# Removal energy as an average height

Let $E(n)$ be the total energy of a molecule with $n$ electrons in one core orbital, and $\varepsilon_c(n)$ that orbital's eigenvalue. In density-functional theory $dE/dn=\varepsilon_c$, even while the other orbitals relax. Removing the electron therefore costs

$$E(0)-E(1)=\int_0^1[-\varepsilon_c(n)]\,dn,$$

the average height of the curve of $-\varepsilon_c$.

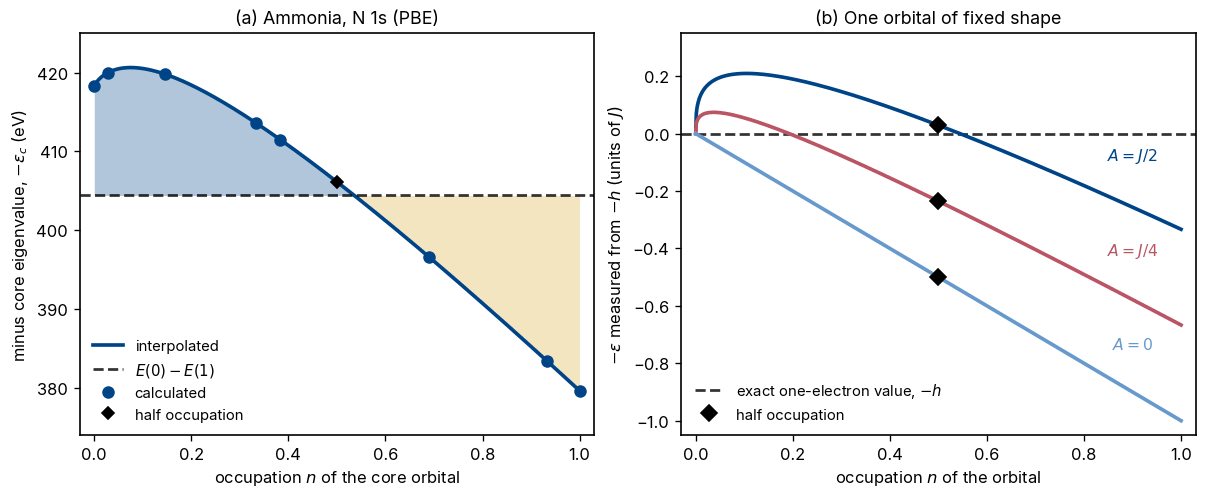

Panel (a) shows this for ammonia, with fixed nuclei and no relativity. The dashed line comes from two total energies, yet it cuts the curve so that the blue and yellow areas are equal. The usual eigenvalue, at the right-hand end, lies far below the line. The diamond lies close to it: on a straight line, the midpoint would be the average, so only the bending of the curve separates the two.

Now use the rule on the red curve in (b), a model orbital with self-repulsion $J$ and exchange strength $A$. Ignore the dashed line, and place a horizontal line of your own that balances the areas above and below it. Where does it fall?

It belongs at $-J/2+A=-J/4$, just under the diamond on the red curve. The exact answer for one electron is zero on this scale. The average thus gives the model's own removal energy, including the model's error.